Question: Does scanning average out third-order distortion?

My model of an immersion scanner has a slit 26 mm wide along x and 5.5 mm high along y, centred on the optical axis. The projection lens has pure third-order distortion. An image point whose nominal wafer position is (x, y) lands displaced by

d(x, y) = D r² (x, y),  r² = x² + y².

Positive D pushes image points away from the axis. I assume D = 0.001 nm/mm³. Positions and displacements are both measured at the wafer, in the immersion liquid.

Mask and wafer scan along y at constant speed, and the dose rate is uniform over the slit. Where does a small feature at a given x end up after a full scan, and how much is it smeared? The displacements on opposite sides of the axis are opposite, so do they cancel?

Answer

They cancel along the scan, but not across it. Here is first the argument that says otherwise, then its repair.

WRONG ATTEMPT (its conclusion is false)

(1) The displacement field is odd under inversion through the axis: d(−x, −y) = −d(x, y).

(2) The slit is centred, so it contains (−x, −y) whenever it contains (x, y). With slit width w and height h, the average over the slit is therefore

(1/(wh)) ∫∫ d(x, y) dx dy = (0, 0).

(3) Scanning averages the displacement over the slit, so the printed shift of every feature is the average in (2).

(4) Wrong answer: the mean printed shift is (0, 0) at every x. Scanning has removed the distortion along x as well as along y.

The symptom

Let the slit height h shrink to zero. The slit becomes the line y = 0, and a feature at x is exposed from the single field point (x, 0). Its displacement there is (D x³, 0), and there is no second value to average it with. The printed shift must therefore tend to D x³ along x. The attempt gives zero for every h, so it fails in this limit.

The signs show the same thing at finite height. The x-component of the displacement is

dx = D x (x² + y²).

For fixed x ≠ 0 and D ≠ 0 it has the sign of D x at every y. An average of values that all have one sign cannot be zero.

The faulty line

Lines (1) and (2) are correct. Line (3) is the error: it takes the average over the slit's area for the average that a feature receives.

The scan runs along y, so a feature keeps its x while it crosses the slit. It samples one column of the slit, from y = −h/2 to y = +h/2. The inversion in (1) pairs a point in column x with a point in column −x, and that second column exposes a different part of the wafer.

The symmetry that does act on one feature is y → −y at fixed x. Under it dx is even and dy is odd, so it cancels dy alone.

The mended derivation

Step 1: what is averaged.

Let I(u, v) be the undistorted image of the feature, with u and v measured along x and y from its nominal position on the wafer. Take I to be smooth and the same at every slit position, and take d to be constant over the small feature. Constant speed and uniform dose rate give each interval dy the same weight, so the accumulated exposure, normalised to the full dose, is

E(u, v) = (1/h) ∫ I(u − dx, v − dy) dy, from y = −h/2 to h/2,

where dx and dy inside I are the displacement components at (x, y), and the last dy is the integration element. To first order in the displacement,

E ≈ I − ⟨dx⟩ ∂I/∂u − ⟨dy⟩ ∂I/∂v,

where ⟨ ⟩ is the average over y at fixed x. This is also the first-order expansion of I(u − ⟨dx⟩, v − ⟨dy⟩). A contour printed at a fixed exposure threshold is thus shifted by (⟨dx⟩, ⟨dy⟩) to this order.

Step 2: the moments of a uniform column.

⟨y⟩ = ⟨y³⟩ = 0
⟨y²⟩ = h²/12
⟨y⁴⟩ = h⁴/80
⟨y⁶⟩ = h⁶/448

Step 3: the mean shift.

Across the scan: ⟨dx⟩ = D x (x² + ⟨y²⟩) = D x (x² + h²/12).

Along the scan: ⟨dy⟩ = D (x² ⟨y⟩ + ⟨y³⟩) = 0.

As h → 0 the first result tends to D x³, as the symptom test demands. At finite h the shift is larger in magnitude than D x³ (for D x ≠ 0). The finite slit height adds the term D x h²/12, which is linear in x and so acts as a change of magnification along x.

Step 3 is plotted here over the full slit width, for h = 5.5 mm and the assumed D = 0.001 nm/mm³. The mean shift across the scan grows steeply towards the slit ends and points outward on both sides of the axis, while the mean shift along the scan is zero at every x.

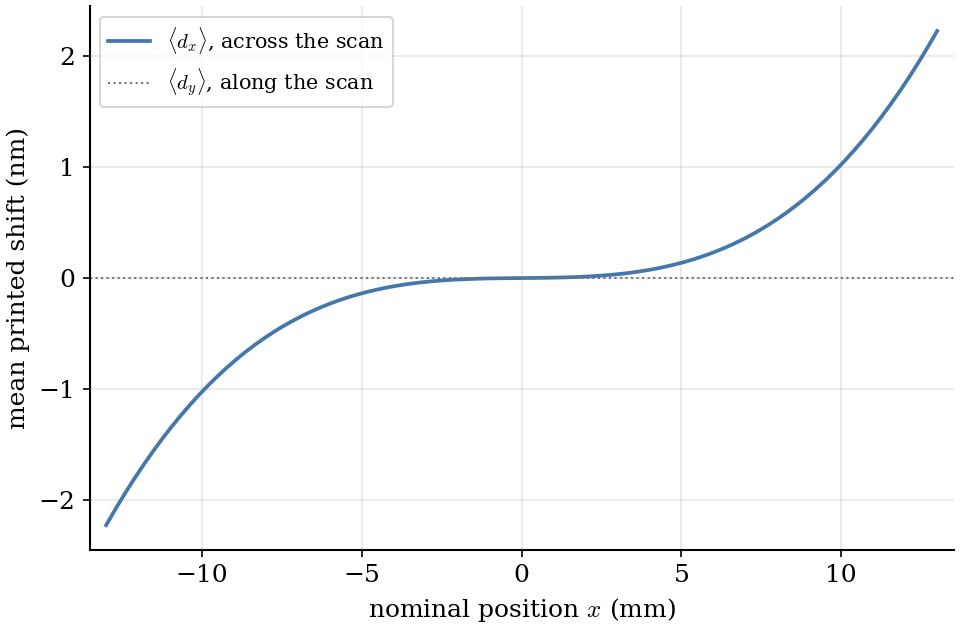

Step 4: the smear.

Define the smear as the rms deviation of the displacement from its mean during the crossing. Across the scan the deviation is

dx − ⟨dx⟩ = D x (y² − h²/12).

Its mean square is

D² x² (⟨y⁴⟩ − ⟨y²⟩²) = D² x² (h⁴/80 − h⁴/144) = D² x² h⁴/180.

Since √180 = 6√5,

σx = |D x| h²/(6√5).

Along the scan the mean is zero, but the displacement still varies during the crossing:

σy² = D² ⟨y² (x² + y²)²⟩ = D² (x⁴ h²/12 + x² h⁴/40 + h⁶/448).

The middle term alone exceeds σx² for x ≠ 0, and at x = 0 the last term remains while σx vanishes. So σy > σx at every x for D ≠ 0. The direction in which the mean shift cancels is the one with the larger smear.

Size of the error in your scanner

With your slit and the assumed D, the correct values are:

Halfway to the slit end, x = w/4 = 6.5 mm:
  mean shift along x: 0.291 nm
  smear across the scan, σx: 0.0147 nm
  smear along the scan, σy: 0.0744 nm

At the slit end, x = w/2 = 13 mm:
  mean shift along x: 2.23 nm
  smear across the scan, σx: 0.0293 nm
  smear along the scan, σy: 0.276 nm

The wrong attempt puts the mean shift at zero, so its error is the whole shift: 2.23 nm at the slit end. Features at the two ends move outward in opposite directions, so the printed distance between them grows by 4.46 nm, where the attempt predicts no change.

Over the full width, the rms error of the attempt follows from averaging ⟨dx⟩² over x from −w/2 to w/2:

rms error = |D| √(w⁶/448 + w⁴h²/480 + w²h⁴/12³) = 0.848 nm.

Of the shift at the slit end, D x³ accounts for 2.20 nm and would be there without any averaging. The averaging term D x h²/12 contributes 0.0328 nm with the same sign. In this model, then, the scanned shift along x at the slit end is slightly larger in magnitude than the displacement at the same x on the slit's centre line, y = 0.

For positive D these shifts, smears and the rms error scale in proportion to D, so for another positive value of D multiply them all by the factor by which D changes.